# Statistical error of a Monte Carlo drift velocity

For $M$ independent carriers in the steady state, each followed for a time $T$ much longer than the velocity correlation time, the estimated drift velocity $\hat v$ has the variance

$$\operatorname{Var}(\hat v)\simeq\frac{2D}{MT},$$

where $D$ is the longitudinal diffusion coefficient at the applied field. The derivation below also gives a bound that makes "much longer" precise.

## Premises and conventions

The $x$ axis points along the force on the carriers, so the drift velocity $v_d$ is positive for electrons too. The symbol $v_i(t)$ denotes the $x$ component of the velocity of carrier $i$. The brackets $\langle\cdot\rangle$ denote the average over all realisations of the random process.

1. **Independence.** The $M$ carriers move in the same prescribed, uniform and constant field. They do not interact, and they use independent random numbers. No carrier is created or lost.
2. **Steady state.** The velocity process is stationary from $t=0$, the start of the recorded interval. Thus $\langle v_i(t)\rangle=v_d$, and with $\delta v_i=v_i-v_d$ the autocorrelation
$$C(s)=\langle\delta v_i(t)\,\delta v_i(t+s)\rangle$$
depends on the lag $s$ alone. Its value $C(0)$ is finite.
3. **Decay of correlations.** Both $\int_0^\infty|C(s)|\,ds$ and $\int_0^\infty s\,|C(s)|\,ds$ are finite.
4. **Diffusion coefficient.** It is defined by the spreading of displacements along the field,
$$D=\lim_{t\to\infty}\frac{\operatorname{Var}[x(t)-x(0)]}{2t},$$
and is taken to be positive.

The factor 2 in premise 4 matches the drift-diffusion equation

$$\frac{\partial n}{\partial t}=-v_d\frac{\partial n}{\partial x}+D\frac{\partial^2 n}{\partial x^2}.$$

To see this, let $n$ be normalised to one and fall off faster than any power of $x$. Multiplying by $x$ or $x^2$ and integrating by parts gives

$$\frac{d\langle x\rangle}{dt}=v_d,\qquad \frac{d\langle x^2\rangle}{dt}=2v_d\langle x\rangle+2D.$$

Hence $d(\langle x^2\rangle-\langle x\rangle^2)/dt=2D$.

## Step 1: average over carriers

The time average for one carrier and the estimator for the whole run are

$$V_i=\frac1T\int_0^T v_i(t)\,dt=\frac{x_i(T)-x_i(0)}{T},\qquad \hat v=\frac1M\sum_{i=1}^M V_i .$$

Premise 2 gives $\langle\hat v\rangle=v_d$, so the estimator is unbiased. By premise 1 the covariance of $V_i$ and $V_j$ vanishes for $i\neq j$. Of the $M^2$ terms in the variance of the sum, the $M$ diagonal ones remain:

$$\operatorname{Var}(\hat v)=\frac1{M^2}\sum_{i=1}^M\operatorname{Var}(V_i)=\frac{\operatorname{Var}(V)}{M}.$$

Here $V$ stands for any one of the identically distributed $V_i$.

## Step 2: average over time

Squaring the time average of $\delta v$ gives a double integral. The Cauchy–Schwarz inequality bounds $\langle|\delta v(t)\,\delta v(t')|\rangle$ by $C(0)$, so Fubini's theorem allows the average to be taken inside:

$$\operatorname{Var}(V)=\frac1{T^2}\int_0^T\!dt\int_0^T\!dt'\,C(t-t').$$

Stationarity makes $C$ even. The two triangles $t'<t$ and $t'>t$ therefore contribute equally. With $s=t-t'$ in the first triangle,

$$\operatorname{Var}(V)=\frac2{T^2}\int_0^T\!dt\int_0^t\!ds\,C(s).$$

Now exchange the order of integration. At fixed $s$, the time $t$ runs from $s$ to $T$, an interval of length $T-s$. This gives the finite-time result

$$\operatorname{Var}(V)=\frac2T\int_0^T\left(1-\frac sT\right)C(s)\,ds .$$

## Step 3: identify the diffusion coefficient

Multiply by $T$ and extend the integral to infinity with a weight that vanishes beyond $T$:

$$T\operatorname{Var}(V)=2\int_0^\infty\max\left(1-\frac sT,0\right)C(s)\,ds .$$

The integrand is bounded in magnitude by $|C(s)|$, which is integrable, and it tends to $C(s)$ at each $s$ as $T\to\infty$. By dominated convergence,

$$\lim_{T\to\infty}T\operatorname{Var}(V)=2\int_0^\infty C(s)\,ds .$$

The left side can also be read as a displacement. Since $TV=x(T)-x(0)$, it equals $\operatorname{Var}[x(T)-x(0)]/T$, whose limit is $2D$ by premise 4. Therefore

$$D=\int_0^\infty C(s)\,ds .$$

Together with Step 1 this yields

$$\boxed{\operatorname{Var}(\hat v)\simeq\frac{2D}{MT},\qquad \mathrm{SE}=\sqrt{\frac{2D}{MT}}}$$

with SE the standard error. The product $MT$ alone enters this leading form: doubling the number of carriers and doubling the recorded time reduce the variance equally.

## Step 4: how long is long enough?

Subtracting the finite-time expression from its limit gives

$$2D-T\operatorname{Var}(V)=2\int_0^\infty\min\left(\frac sT,1\right)C(s)\,ds .$$

Because $\min(s/T,1)\le s/T$, the relative deviation obeys

$$\left|\frac{MT\operatorname{Var}(\hat v)}{2D}-1\right|\le\frac{\tau_1}{T},\qquad \tau_1=\frac1D\int_0^\infty s\,|C(s)|\,ds .$$

A sufficient condition on the run is thus $T\gg\tau_1$.

A second time, $\tau_c=D/C(0)$, measures the area under the normalised autocorrelation. It can be much shorter than $\tau_1$, so $T\gg\tau_c$ does not ensure $T\gg\tau_1$. For $C(s)=C(0)e^{-s/\tau}\cos\omega s$, integration gives

$$\tau_c=\frac{\tau}{1+\omega^2\tau^2}.$$

At fixed decay time $\tau$, this can be made as small as desired by raising $\omega$, because positive and negative parts of $C$ cancel. The integral in $\tau_1$ contains $|C|$ and has no such cancellation.

## Step 5: count independent readings

In terms of $\tau_c$, the result reads

$$\operatorname{Var}(\hat v)\simeq\frac{C(0)}{N_{\rm eff}},\qquad N_{\rm eff}=\frac{MT}{2\tau_c}.$$

A run is worth as much as $N_{\rm eff}$ independent velocity readings. Suppose that velocities are stored at intervals $\Delta t$ and that all $MT/\Delta t$ readings are treated as independent. The variance then assigned to $\hat v$ is $C(0)\Delta t/(MT)$. The correct leading variance is larger than this by the factor $2\tau_c/\Delta t$ whenever $\Delta t<2\tau_c$. Finer storage lowers the assigned error, while the error of the time average stays the same.

The run itself supplies a sound error estimate if each carrier is first reduced to its own time average. For $M\ge2$, use the identity

$$\sum_i(V_i-\hat v)^2=\sum_i(V_i-v_d)^2-M(\hat v-v_d)^2 .$$

The average of the right side is $M\operatorname{Var}(V)-\operatorname{Var}(V)$. Consequently

$$S^2=\frac1{M(M-1)}\sum_{i=1}^M(V_i-\hat v)^2$$

has the average $\operatorname{Var}(\hat v)$ at any $T$. The quantity $MTS^2/2$ has an average that tends to $D$ as $T\to\infty$, so the same data also estimate the diffusion coefficient.

## Step 6: a collision model with a known answer

A solvable model supplies $D$ at finite field and tests the factor 2. A carrier of charge magnitude $e$ and constant effective mass $m$ accelerates at $a=eE/m$ between collisions. Collisions occur at the constant rate $1/\tau$. Each one replaces the $x$ velocity by a new value $w$, independent of the past, with mean zero and variance $u^2$.

**Steady state.** Let $\theta$ be the time since the last collision. The probability of no collision during a time $\theta$ is $e^{-\theta/\tau}$, so $\theta$ has the density $e^{-\theta/\tau}/\tau$, with mean $\tau$ and variance $\tau^2$. Since $v=w+a\theta$, with $w$ and $\theta$ independent,

$$v_d=a\tau,\qquad C(0)=u^2+a^2\tau^2=u^2+v_d^2 .$$

**Autocorrelation.** With probability $e^{-s/\tau}$ no collision occurs during the lag $s$, and $v(s)=v(0)+as$. Otherwise $v(s)$ is independent of $v(0)$. The second case and the constant $as$ contribute nothing to the covariance, because $\langle\delta v(0)\rangle=0$. Hence

$$C(s)=C(0)e^{-s/\tau},\qquad D=(u^2+v_d^2)\tau,\qquad \tau_c=\tau_1=\tau .$$

The integral of Step 2 then gives, for any $T$,

$$\operatorname{Var}(\hat v)=\frac{2D}{MT}\left[1-\frac{\tau}{T}\left(1-e^{-T/\tau}\right)\right].$$

**Independent check.** Divide the path into free flights. A flight of duration $\theta$ covers $X=w\theta+a\theta^2/2$. Successive pairs $(X,\theta)$ are independent and have finite second moments. The variance theorem for renewal-reward processes then states that the displacement variance per unit time tends to

$$\frac{\langle(X-v_d\theta)^2\rangle}{\langle\theta\rangle}
=\frac{2u^2\tau^2+a^2\left(\tfrac{24}{4}-6+2\right)\tau^4}{\tau}
=2(u^2+a^2\tau^2)\tau .$$

Here $\langle\theta^n\rangle=n!\,\tau^n$ was used. The result is $2D$, obtained without the velocity autocorrelation.

## Step 7: keep the start-up transient out

Premise 2 requires recording to begin in the steady state. Suppose instead that every carrier starts with a velocity $w$ drawn from the post-collision distribution. At time $t$ it has accelerated for $\min(\theta,t)$, so

$$\langle v(t)\rangle=a\langle\min(\theta,t)\rangle=v_d\left(1-e^{-t/\tau}\right).$$

If the first interval $t_0$ is discarded and the next interval $T$ is averaged, the bias is

$$\langle\hat v\rangle-v_d=-\frac{v_d\tau}{T}\,e^{-t_0/\tau}\left(1-e^{-T/\tau}\right).$$

This bias does not depend on $M$. More carriers reduce the statistical error but leave the transient error unchanged. Discarding the start reduces the bias exponentially in $t_0/\tau$.

## Numerical illustration: a β-Ga₂O₃ run at high field

The run follows 10000 electrons for 10 ps at 200 kV/cm, the conditions chosen for a β-Ga₂O₃ simulation. The electrons are represented by the collision model of Step 6, with three assumed parameters:

- an assumed effective mass of 0.3 free-electron masses;
- an assumed mean time between collisions of 10 fs;
- an assumed post-collision velocity spread $u$ of 250000 m/s.

The results therefore belong to this model and are not material data for β-Ga₂O₃.

The drift velocity is $v_d=eE\tau/m$ = 1.17 × 10⁵ m/s. The longitudinal diffusion coefficient is $D=(u^2+v_d^2)\tau$ = 7.62 cm²/s. Inserting it gives

$\mathrm{SE}=\sqrt{2D/(MT)}$ = 123 m/s,

or 0.105 % of the drift velocity. By the central limit theorem, the probability that $\hat v$ lies within two standard errors of $v_d$ tends to 0.954 as $M\to\infty$ at fixed $T$.

Step 6 gives the variance for any $T$, and its square root is plotted here against the recorded time together with the long-time form, for 10000 electrons at 200 kV/cm and the three model parameters listed above. The two curves merge once $T$ is much longer than $\tau$ = 10 fs. For shorter runs the long-time form overestimates the standard error, which levels off at $\sqrt{C(0)/M}$ = 2760 m/s.

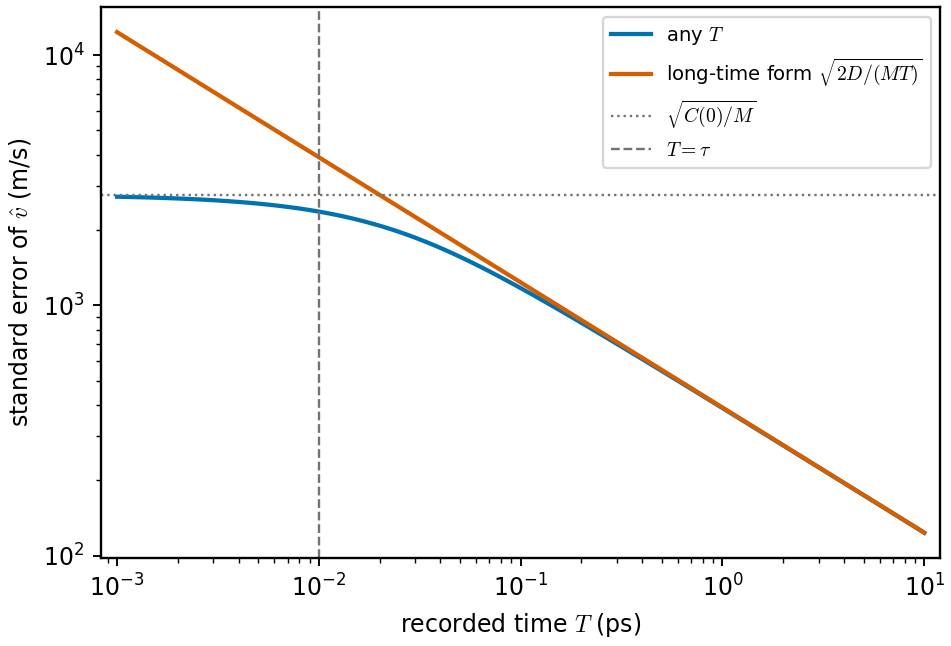

The ratio $\tau_1/T$ is 0.00100, which bounds the relative deviation of the variance from its long-time form. The run is worth 5.00 × 10⁶ independent velocity readings. If velocities were stored every 1 fs and all readings were treated as independent, the assigned standard error would be too small by a factor of 4.47.

Starting from the post-collision distribution and discarding nothing would shift the average velocity down by 117 m/s, which is 0.950 standard errors. Discarding the first 100 fs reduces this shift to 0.00532 m/s, or 4.31 × 10⁻⁵ standard errors. With that start removed, the model run determines its drift velocity as 1.17 × 10⁵ m/s with a standard error of 123 m/s.